## Appendix A. Variance components and effective degrees of freedom in a tool × recipe × lot etch experiment

### A.1 Model and data

Each of $\ell$ = 5 lots is split over $a$ = 4 etch tools and $b$ = 3 recipes, with $n$ = 2 wafers nested in every tool–recipe–lot cell. The balanced experiment has $N=ab\ell n$ = 120 wafers. The etch depth of wafer $m$ from lot $k$, processed in tool $i$ with recipe $j$, is modelled as

$$y_{ijkm}=\mu+\rho_j+T_i+L_k+(TR)_{ij}+(TL)_{ik}+(RL)_{jk}+(TRL)_{ijk}+e_{ijkm}. \tag{A1}$$

The mean $\mu$ and the recipe effects $\rho_j$ are fixed, with $\sum_j\rho_j=0$. The other terms are mutually independent normal variables with zero mean and variances $\sigma_S^2$, where $S=T,L,TR,TL,RL,TRL$, or $E$ for the wafer term $e$. No sum constraint is imposed on the interactions (the unrestricted convention). The unknowns are $\mu$, the $\rho_j$ and the seven variances.

Collect the depths in a vector $y$ ordered by $(i,j,k,m)$. For each index let $I$ be the identity matrix, $J$ the matrix that averages over that index, and $C=I-J$. For a nonempty set $U$ of the factors $T,R,L$, let $P_U$ be the Kronecker product with $C$ in the slots of $U$ and $J$ elsewhere, for example $P_{TR}=C\otimes C\otimes J\otimes J$. Let $P_E=I\otimes I\otimes I\otimes C$. Since $J^2=J$, $C^2=C$ and $JC=0$, these are mutually orthogonal projectors. The degrees of freedom and mean squares are

$$\nu_U=\operatorname{tr}P_U,\qquad M_U=\frac{y^{\mathsf T}P_U\,y}{\nu_U}.$$

The weight $w_U$ is the number of wafers that share one value of the term $U$ in (A1).

The data below were made up for this exercise. The mean squares are rounded to a step $\delta_M$ = 0.01 nm².

| Source $U$ | Degrees of freedom $\nu_U$ | Weight $w_U$ | $M_U$ (nm²) |
|---|---|---|---|
| $T$ | $a-1$ = 3 | $b\ell n$ = 30 | 142.37 |
| $L$ | $\ell-1$ = 4 | $abn$ = 24 | 96.51 |
| $TR$ | $(a-1)(b-1)$ = 6 | $\ell n$ = 10 | 11.62 |
| $TL$ | $(a-1)(\ell-1)$ = 12 | $bn$ = 6 | 6.85 |
| $RL$ | $(b-1)(\ell-1)$ = 8 | $an$ = 8 | 7.43 |
| $TRL$ | $(a-1)(b-1)(\ell-1)$ = 24 | $n$ = 2 | 2.34 |
| $E$ | $ab\ell(n-1)$ = 60 | 1 | 1.08 |

The three recipe means $\bar y_j$, rounded to a step $\delta_y$ = 0.01 nm, are 198.42, 200.31 and 201.87 nm. With $\bar y$ their average, $\nu_R=b-1=2$ and $w_R=a\ell n$, the recipe mean square is

$$M_R=\frac{w_R}{b-1}\sum_j(\bar y_j-\bar y)^2, \tag{A2}$$

which equals 119.4 nm².

### A.2 From the parameters to the mean squares

Let $K_S$ be the Kronecker product with $I$ in the slots of $S$ and $J$ elsewhere, and count $E$ as the set of all four slots. The term $S$ contributes the covariance $\sigma_S^2$ to any two wafers that share its indexes, so the covariance matrix of $y$ is $V=\sum_S w_S\sigma_S^2K_S$. The product $K_SP_U$ equals $P_U$ if $U\subseteq S$ and vanishes otherwise. Hence

$$VP_U=\theta_UP_U,\qquad \theta_U=\sum_{S\supseteq U}w_S\sigma_S^2, \tag{A3}$$

where $S$ runs over the seven random terms. Written out,

$$\begin{aligned}
\theta_E&=\sigma_E^2, & \theta_{TRL}&=\theta_E+n\sigma_{TRL}^2,\\
\theta_S&=\theta_{TRL}+w_S\sigma_S^2\quad(S=TR,TL,RL), & \theta_R&=\theta_{TR}+\theta_{RL}-\theta_{TRL},\\
\theta_T&=\theta_{TR}+\theta_{TL}-\theta_{TRL}+w_T\sigma_T^2, & \theta_L&=\theta_{TL}+\theta_{RL}-\theta_{TRL}+w_L\sigma_L^2 .
\end{aligned} \tag{A4}$$

The projections $P_Uy$ are jointly normal, and $P_UVP_{U'}=0$ for $U\ne U'$, so they are independent. Each has covariance $\theta_UP_U$, and its mean is zero for $U\neq R$. The mean squares are therefore independent, with

$$\frac{\nu_UM_U}{\theta_U}\sim\chi^2_{\nu_U},\qquad \mathrm E[M_U]=\theta_U,\qquad \operatorname{Var}M_U=\frac{2\theta_U^2}{\nu_U}. \tag{A5}$$

For $U=R$, (A5) holds when all $\rho_j$ vanish. In general $\mathrm E[M_R]=\theta_R+w_R\sum_j\rho_j^2/(b-1)$.

### A.3 Effective degrees of freedom

Consider $Q=\sum_Uc_UM_U$, with constant coefficients $c_U$, independent mean squares that obey (A5), and $\mathrm E[Q]>0$. Its first two moments are

$$\mathrm E[Q]=\sum_Uc_U\theta_U,\qquad \operatorname{Var}Q=2\sum_U\frac{c_U^2\theta_U^2}{\nu_U}. \tag{A6}$$

Satterthwaite's approximation replaces the distribution of $Q$ by that of $g\chi^2_\nu$ with the same mean and variance. The conditions $g\nu=\mathrm E[Q]$ and $2g^2\nu=\operatorname{Var}Q$ give $g=\mathrm E[Q]/\nu$ and

$$\boxed{\;\nu=\frac{2(\mathrm E[Q])^2}{\operatorname{Var}Q}=\frac{\left(\sum_Uc_U\theta_U\right)^2}{\sum_Uc_U^2\theta_U^2/\nu_U}\;} \tag{A7}$$

For noninteger $\nu$, $\chi^2_\nu$ denotes the gamma distribution with shape $\nu/2$ and scale 2. By (A7), the relative standard deviation of $Q$ is $\sqrt{2/\nu}$, whatever the shape of its distribution.

Define the shares $s_U=c_U\theta_U/\mathrm E[Q]$, which sum to 1. Then $1/\nu=\sum_Us_U^2/\nu_U$, and the Cauchy–Schwarz inequality gives $\nu\le\sum_U\nu_U$, the sum running over the terms present in $Q$. Equality requires $s_U/\nu_U$ to be the same for all terms, in which case $Q$ is itself a scaled chi-square variable. If all shares are positive, $\sum_Us_U^2\le1$ and thus $\nu\ge\min_U\nu_U$. A negative coefficient removes this lower bound and gives $Q<0$ a nonzero probability.

The $\theta_U$ are unknown, so we define estimates by substituting the observed mean squares:

$$\hat\nu=\frac{Q^2}{\sum_Uc_U^2M_U^2/\nu_U},\qquad \mathrm{SE}(Q)=\Big(2\sum_U\frac{c_U^2M_U^2}{\nu_U}\Big)^{1/2}. \tag{A8}$$

Because $\mathrm E[M_U^2]=\theta_U^2(1+2/\nu_U)$, each term of $\mathrm{SE}^2$ exceeds its counterpart in (A6), on average, by the factor $1+2/\nu_U$. The intervals and $p$-values in A.4 and A.5 rest on (A1) and on two approximations: the scaled chi-square replaces the distribution of $Q$, and $\hat\nu$ is treated as the fixed value of $\nu$.

### A.4 Inversion and sampling errors

Introduce the three combinations

$$\begin{aligned}
Q_T&=M_{TR}+M_{TL}-M_{TRL},\\
Q_L&=M_{TL}+M_{RL}-M_{TRL},\\
Q_R&=M_{TR}+M_{RL}-M_{TRL}.
\end{aligned} \tag{A9}$$

The system (A4) is triangular in the variances. Solving it and replacing $\theta_U$ by $M_U$ gives the unbiased estimators

$$\begin{aligned}
\hat\sigma_E^2&=M_E, & \hat\sigma_S^2&=\frac{M_S-M_{TRL}}{w_S}\quad(S=TR,TL,RL),\\
\hat\sigma_{TRL}^2&=\frac{M_{TRL}-M_E}{n}, & \hat\sigma_S^2&=\frac{M_S-Q_S}{w_S}\quad(S=T,L).
\end{aligned} \tag{A10}$$

Each is a linear combination of independent mean squares, so (A8) carries the sampling errors of the data into it.

| Component | Estimate (nm²) | SE (nm²) | $\hat\nu$ |
|---|---|---|---|
| $\sigma_T^2$ | 4.21 | 3.88 | 2.35 |
| $\sigma_L^2$ | 3.52 | 2.85 | 3.06 |
| $\sigma_{TR}^2$ | 0.93 | 0.67 | 3.79 |
| $\sigma_{TL}^2$ | 0.75 | 0.48 | 4.92 |
| $\sigma_{RL}^2$ | 0.64 | 0.47 | 3.63 |
| $\sigma_{TRL}^2$ | 0.63 | 0.35 | 6.41 |
| $\sigma_E^2$ | 1.08 | 0.20 | 60 |

All seven estimates are positive, and those for tool and lot are the two largest. The tool estimate has fewer effective degrees of freedom than any mean square it contains, as its negative coefficients permit.

The fixed parameters are estimated by $\hat\mu=\bar y$ and $\hat\rho_j=\bar y_j-\bar y$. The constant vector is an eigenvector of $V$ with eigenvalue $\sum_Sw_S\sigma_S^2=\theta_T+\theta_L-\theta_{TL}$, so $\operatorname{Var}\hat\mu=(\theta_T+\theta_L-\theta_{TL})/N$. Each $\hat\rho_j$ is the scalar product of $y$ with a vector in the range of $P_R$ whose squared length is $(b-1)/N$, so $\operatorname{Var}\hat\rho_j=(b-1)\theta_R/N$. The data give $\hat\mu$ = 200.2 nm with standard error 1.4 nm. With $Q_R$ estimating $\theta_R$, the recipe effects are -1.78, 0.11 and 1.67 nm, each with standard error 0.53 nm.

At a fixed recipe, the depth of one wafer from a random lot in a random tool has variance $\sigma_{\rm tot}^2=\sum_S\sigma_S^2$. The estimators (A10) share mean squares and are correlated, so the error of their sum is found by first collecting the coefficient of each $M_U$:

$$\begin{aligned}
N\hat\sigma_{\rm tot}^2={}&aM_T+\ell M_L+(b-1)(aM_{TR}+\ell M_{RL})\\
&+(a\ell-a-\ell)\,[M_{TL}+(b-1)M_{TRL}]+ab\ell(n-1)M_E .
\end{aligned} \tag{A11}$$

For this design every coefficient is positive. Equations (A8) and (A11) give $\hat\sigma_{\rm tot}^2$ = 11.8 nm², with standard error 4.85 nm² and $\hat\nu$ = 11.8. Treating $\hat\nu\hat\sigma_{\rm tot}^2/\sigma_{\rm tot}^2$ as $\chi^2_{\hat\nu}$, whose $q$-quantile is written $\chi^2_{\hat\nu,q}$, yields the interval

$$\frac{\hat\nu\,\hat\sigma_{\rm tot}^2}{\chi^2_{\hat\nu,\,1-\alpha/2}}\le\sigma_{\rm tot}^2\le\frac{\hat\nu\,\hat\sigma_{\rm tot}^2}{\chi^2_{\hat\nu,\,\alpha/2}}$$

of nominal coverage $1-\alpha$. For $\alpha$ = 0.05 it runs from 6.01 to 32.4 nm².

The terms in $M_T$ and $M_L$ supply 98.4 % of the squared standard error. Their coefficients in $\hat\sigma_{\rm tot}^2$ are $1/w_T$ and $1/w_L$, and $\theta_S/w_S\ge\sigma_S^2$, so (A6) implies

$$\operatorname{Var}\hat\sigma_{\rm tot}^2\ge\frac{2\sigma_T^4}{a-1}+\frac{2\sigma_L^4}{\ell-1}.$$

At the estimated components, no increase in the number of wafers per cell can bring the standard deviation below 4.24 nm². Lowering this bound requires more tools or more lots.

### A.5 Approximate F tests

The null hypotheses for the main effects are $\rho_j=0$ for all $j$, $\sigma_T^2=0$ and $\sigma_L^2=0$. By (A4), no other single mean square has the null expectation of $M_R$, $M_T$ or $M_L$ for all values of the remaining variances. The combination $Q_U$ of (A9) does have the null expectation of $M_U$, and it is independent of $M_U$ because it does not contain it.

Under the null hypothesis, $M_U/\theta_U$ is distributed as $\chi^2_{\nu_U}/\nu_U$, and $Q_U/\theta_U$ is approximated by $\chi^2_{\hat\nu}/\hat\nu$, with $\hat\nu$ computed from $Q_U$. The unknown $\theta_U$ cancels in the ratio. Provided the observed $Q_U$ is positive, $F_U=M_U/Q_U$ is thus referred to the $F$ distribution with $\nu_U$ and $\hat\nu$ degrees of freedom, whose upper tail is

$$p_U=\frac{1}{B(\hat\nu/2,\nu_U/2)}\int_0^{x}t^{\hat\nu/2-1}(1-t)^{\nu_U/2-1}\,dt,\qquad x=\frac{\hat\nu}{\hat\nu+\nu_UF_U}. \tag{A12}$$

Here $B$ is the beta function. For the recipe test $\nu_R=2$, and the integral is elementary:

$$p_R=\left(1+\frac{2F_R}{\hat\nu}\right)^{-\hat\nu/2}. \tag{A13}$$

| Effect | $Q_U$ (nm²) | $F_U$ | $\nu_U$ | $\hat\nu$ | $p_U$ |
|---|---|---|---|---|---|
| Recipe | 16.71 | 7.14 | 2 | 9.42 | 0.013 |
| Tool | 16.13 | 8.83 | 3 | 9.77 | 0.0039 |
| Lot | 11.94 | 8.08 | 4 | 12.9 | 0.0017 |

All three hypotheses are rejected at the nominal level $\alpha$ = 0.05. The tool effect is detected although $\hat\sigma_T^2$ is less than two standard errors from zero: that standard error is evaluated at $\theta_T=M_T$, whereas the test uses the null value of $\theta_T$, estimated by the smaller $Q_T$.

### A.6 Errors carried into the recipe test

**Sensitivities.** For the three terms of $Q_R$, let $\hat s_U=c_UM_U/Q_R$ and $v_U=\hat\nu\hat s_U^2/\nu_U$. The $v_U$ are the shares of the squared standard error and also sum to 1. Differentiating the logarithms of $\hat\nu$, $F_R$ and (A13) gives

$$d\ln\hat\nu=2\sum_U(\hat s_U-v_U)\frac{dM_U}{M_U},\qquad d\ln F_R=\frac{dM_R}{M_R}-\frac{dQ_R}{Q_R}, \tag{A14}$$

$$d\ln p_R=-G\,d\ln F_R+(G+\ln p_R)\,d\ln\hat\nu,\qquad G=\frac{\hat\nu F_R}{\hat\nu+2F_R}. \tag{A15}$$

A common relative error in all mean squares therefore changes neither $\hat\nu$ nor $F_R$. The coefficient $G+\ln p_R$ is negative because $\ln(1+z)>z/(1+z)$ for $z=2F_R/\hat\nu>0$, so $p_R$ falls as $\hat\nu$ rises. For these data $G$ = 2.84 and $G+\ln p_R$ = −1.51.

**Sampling error of $\hat\nu$.** By (A5), the relative errors of the $M_U$ are independent with variances $2/\nu_U$. To first order in these errors,

$$\operatorname{Var}(\ln\hat\nu)=8\sum_U\frac{(\hat s_U-v_U)^2}{\nu_U}. \tag{A16}$$

For $U=TR,RL,TRL$, the $\hat s_U$ are 0.695, 0.445 and -0.140, and the $v_U$ are 0.759, 0.233 and 0.008. The standard deviation of $\ln\hat\nu$ is then 0.24. Shifting $\ln\hat\nu$ by this amount in either direction at fixed $F_R$ moves $p_R$ between 0.0091 and 0.019. The value $p_R=\alpha$ is reached at $\hat\nu$ = 3.88, which lies 3.7 such standard deviations below the estimate on the logarithmic scale.

**Rounding.** Each tabulated mean square is off by at most $\delta_M/2$, so a combination $Q$ is off by at most $(\delta_M/2)\sum_U|c_U|$. For the seven estimators (A10), the largest ratio of this bound to the standard error is 0.025. From (A2) and $\sum_j\hat\rho_j=0$ it follows that $dM_R=2w_R\sum_j\hat\rho_j\,d\bar y_j/(b-1)$. To first order, (A14) then gives

$$|d\ln F_R|\le\frac{w_R\,\delta_y\sum_j|\hat\rho_j|}{(b-1)M_R}+\frac{3\delta_M}{2Q_R},\qquad |d\ln\hat\nu|\le\delta_M\sum_U\frac{|\hat s_U-v_U|}{M_U}.$$

These bounds are 0.69 % and 0.097 %. By (A15), rounding changes $p_R$ by at most 2.1 % of its value, to the same order.

**The chi-square replacement.** Take the null model in which all $\rho_j$ vanish and $\theta_{TR}$, $\theta_{RL}$, $\theta_{TRL}$ equal the tabulated mean squares, and hold the threshold $f$ at the observed $F_R$. In a repetition of the experiment, the event $M_R>fQ_R$, which includes the outcomes with $Q_R\le0$, is the event $X>0$ for

$$X=\sum_U\lambda_U\chi^2_{\nu_U},\qquad \lambda_R=\frac1{\nu_R},\qquad \lambda_U=-\frac{f\hat s_U}{\nu_U}\quad(U=TR,RL,TRL).$$

The four chi-square variables are independent, so $X$ has the characteristic function $\prod_U(1-2\mathrm i\lambda_Ut)^{-\nu_U/2}$. The Gil-Pelaez inversion formula for a continuous distribution, with $u=2t$, gives

$$\Pr(X>0)=\frac12+\frac1\pi\int_0^\infty\frac{\sin\!\big[\tfrac12\sum_U\nu_U\arctan(\lambda_Uu)\big]}{u\prod_U(1+\lambda_U^2u^2)^{\nu_U/4}}\,du. \tag{A17}$$

Numerical integration yields 0.0146, against 0.0129 from (A13). In this null model the two-moment replacement understates the tail probability, which is 1.13 times the value from (A13). This discrepancy exceeds the rounding bound on $p_R$, and both probabilities lie below $\alpha$.

The tail probability from the inversion (A17) is compared with Satterthwaite's approximation (A13) as the threshold $f$ varies, with the same null model and $\hat\nu$ = 9.42 held fixed. The two curves nearly coincide down to the level $\alpha$ = 0.05, which both cross well before the observed $F_R$ = 7.14. Farther into the tail, the approximation falls short by a factor that grows with $f$.

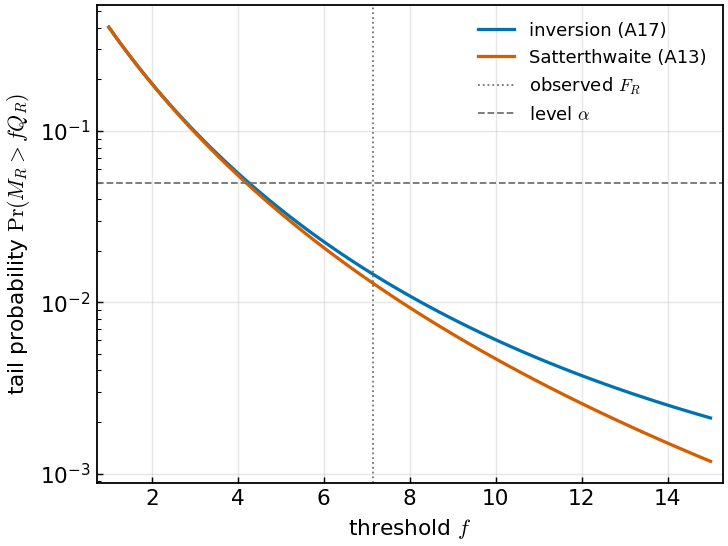

